# Fermi-level-dependent dopant diffusivity: phosphorus in silicon at 900 °C

## Conventions and model

$D$ is the tracer diffusivity of a few labelled donors in a uniformly doped crystal, so there is no built-in field. The subscripts in $D_0, D_-, D_{2-}, D_+$ give the charge of the point defect that pairs with the donor, not the charge of the pair. $T$ is the diffusion temperature, here 1173.15 K, and $T_r$ = 300 K is room temperature.

The model of phosphorus in silicon keeps the neutral and the doubly negative term. Its inputs are:

- donor concentration $N_D$ = 2 × 10¹⁹ cm⁻³, uniform and fully ionised;
- assumed coefficients at $T$: $D_0$ = 10⁻¹⁵ cm²/s and $D_{2-}$ = 10⁻¹⁷ cm²/s;
- band gap $E_g(T_r)$ = 1.12 eV (compiled value, Wing 2021) and an assumed $E_g(T)$ = 0.8 eV;
- an assumed effective density of states $N_b(T_r)$ = 2 × 10¹⁹ cm⁻³, the same for both parabolic bands, with $N_b\propto T^{3/2}$.

For nondegenerate carriers the intrinsic density is

$$n_i(T)=N_b(T)\,e^{-E_g(T)/2k_BT}.$$

## Wrong attempt: do not use

**This attempt contains an error, and its answer is wrong.**

**W1.** With the two terms kept,
$$D=D_0+D_{2-}\left(\frac{n}{n_i}\right)^2 .$$

**W2.** For the intrinsic density, take $n_i=n_i(T_r)$ = 7.82 × 10⁹ cm⁻³.

**W3.** Charge neutrality, $n=N_D+n_i^2/n$, gives
$$n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2},$$
which is 2.00 × 10¹⁹ cm⁻³. Hence $n/n_i$ = 2.56 × 10⁹.

**W4.** The wrong answer is $D$ = 65.3 cm²/s.

## The symptom

Let the donor move by uncorrelated hops of length $d$ at rate $\Gamma$. After a time $t$ its mean square displacement is $\Gamma t d^2$. Diffusion in three dimensions gives $6Dt$, so $D=\Gamma d^2/6$.

Allow at most one hop per period of the Debye frequency $k_B\theta_D/h$. With $\theta_D$ = 645 K (compiled value, Råsander 2015) and an assumed $d$ = 0.25 nm, the ceiling is

$$D_{\max}=\frac{k_B\theta_D d^2}{6h},$$

or 0.00140 cm²/s. The answer in W4 exceeds it by a factor of 4.67 × 10⁴. The donor would have to hop that many times per vibration period.

The undoped limit does not reveal the slip. For $N_D\to0$, W3 gives $n=n_i$ whichever value of $n_i$ was inserted, and W1 then returns $D_0+D_{2-}$.

## The faulty line

The fault is in **W2**. The carriers and the defects are in equilibrium at $T$, so the mass-action product is $np=n_i(T)^2$. W2 implies a hole density of 3.06 cm⁻³ in the hot crystal. Mass action at $T$ gives 4.28 × 10¹⁷ cm⁻³.

## Mended derivation

**1. Charge states of the defect.** Let $C_m$ be the concentration of a point defect with $m$ extra electrons; $m=-1$ means one electron missing. Let $\varepsilon_m$ be its free energy relative to the neutral state and $g_m$ its degeneracy ratio. Equilibrium with electrons at Fermi level $E_F$ gives

$$\frac{C_m}{C_0}=g_m\,e^{(mE_F-\varepsilon_m)/k_BT}.$$

Forming the neutral defect exchanges no electrons with the bands. With defects in local equilibrium at their thermal concentrations, $C_0$ therefore depends on $T$ but not on $E_F$.

**2. Comparison with the intrinsic crystal at the same $T$.** Let $E_i$ be the Fermi level of the undoped crystal and $C_m^i$ its defect concentration. The factors $g_m$, $\varepsilon_m$ and $C_0$ cancel:

$$\frac{C_m}{C_m^i}=e^{m(E_F-E_i)/k_BT}.$$

Nondegenerate electrons obey $n=n_i(T)\,e^{(E_F-E_i)/k_BT}$, so

$$\frac{C_m}{C_m^i}=\left(\frac{n}{n_i(T)}\right)^m .$$

For $m=-1$ the ratio is $n_i/n=p/n_i$. The cancellation needs both crystals at one temperature, and this fixes the argument of $n_i$.

**3. From defects to donor transport.** A substitutional donor moves while paired with a defect. Let $S$ be the concentration of unpaired labelled donors. Pairing equilibrium gives a pair concentration $\rho_m S$ with $\rho_m=k_m(T)\,C_m$, and the pairs diffuse with diffusivity $d_m(T)$. The total labelled concentration is $C=S(1+\sum_m\rho_m)$ and the flux is $J=-\sum_m d_m\rho_m\nabla S$. Hence

$$D=\frac{\sum_m d_m\rho_m}{1+\sum_m\rho_m}\;\longrightarrow\;\sum_m d_m k_m C_m\qquad\Big(\sum_m\rho_m\ll1\Big).$$

**4. Result.** Each coefficient is the contribution of one defect charge state in the intrinsic crystal, $d_mk_mC_m^i$, taken at $T$. With charge states from $+1$ to $-2$,

$$\boxed{D=D_0+D_-\frac{n}{n_i(T)}+D_{2-}\left(\frac{n}{n_i(T)}\right)^2+D_+\frac{p}{n_i(T)}}$$

The premises are local defect equilibrium, nondegenerate carriers, dilute pairs, and energies and rate parameters independent of doping.

**5. Numbers for the model.** Charged defects and pairs are left out of the charge balance, so the neutrality formula in W3 stands, now with $n_i(T)$.

| Quantity | Slip: $n_i(T_r)$ | Mended: $n_i(T)$ |
|---|---|---|
| $n_i$ (cm⁻³) | 7.82 × 10⁹ | 2.96 × 10¹⁸ |
| $n$ (cm⁻³) | 2.00 × 10¹⁹ | 2.04 × 10¹⁹ |
| $n/n_i$ | 2.56 × 10⁹ | 6.91 |
| neutral term (cm²/s) | 10⁻¹⁵ | 10⁻¹⁵ |
| doubly negative term (cm²/s) | 65.3 | 4.77 × 10⁻¹⁶ |
| $D$ (cm²/s) | 65.3 | 1.48 × 10⁻¹⁵ |

The mended $D$ lies below the hopping ceiling. The Fermi level is 2.02 $k_BT$ below the conduction band edge. At this level the Fermi–Dirac integral of the parabolic band gives an electron density 4.4 % below the Boltzmann value.

## Size of the error

The slip multiplies the model's diffusivity by 4.42 × 10¹⁶. The neutral term is untouched. The doubly negative term is multiplied by

$$\left(\frac{n_{\rm slip}}{n}\right)^2\left(\frac{n_i(T)}{n_i(T_r)}\right)^2,$$

which is 1.37 × 10¹⁷. The second factor alone is 1.43 × 10¹⁷.

At a given $n$, the slip multiplies the term of order $m$ by $[n_i(T)/n_i(T_r)]^m$. Since $n_i(T)>n_i(T_r)$ here, negative defects are overweighted and positive ones underweighted.

A light doping exposes the same slip. For $N_D$ = 10¹⁶ cm⁻³, the mended formula raises $D$ above its intrinsic value by a fraction of 3.4 × 10⁻⁵. The slip multiplies the intrinsic value by 1.62 × 10¹⁰.

The two curves coincide at the lowest dopings, but the one with the slip then climbs away and crosses the hopping ceiling at $N_D$ = 9.3 × 10¹⁶ cm⁻³, while the mended one stays nearly flat on this scale. They show the model's $D$ against $N_D$ for diffusion at 900 °C, with $D_0$ = 10⁻¹⁵ cm²/s and $D_{2-}$ = 10⁻¹⁷ cm²/s held fixed; only the temperature at which $n_i$ is taken differs.

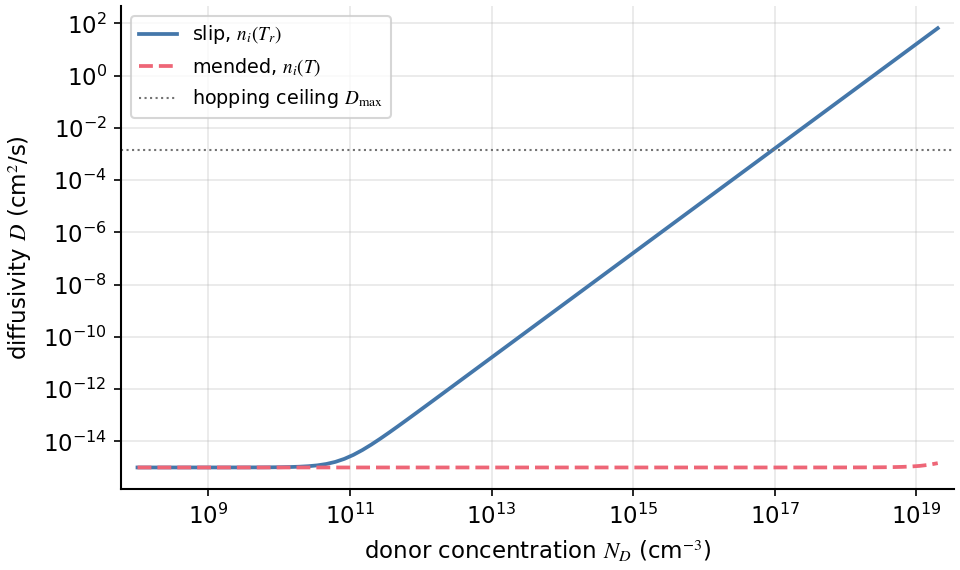

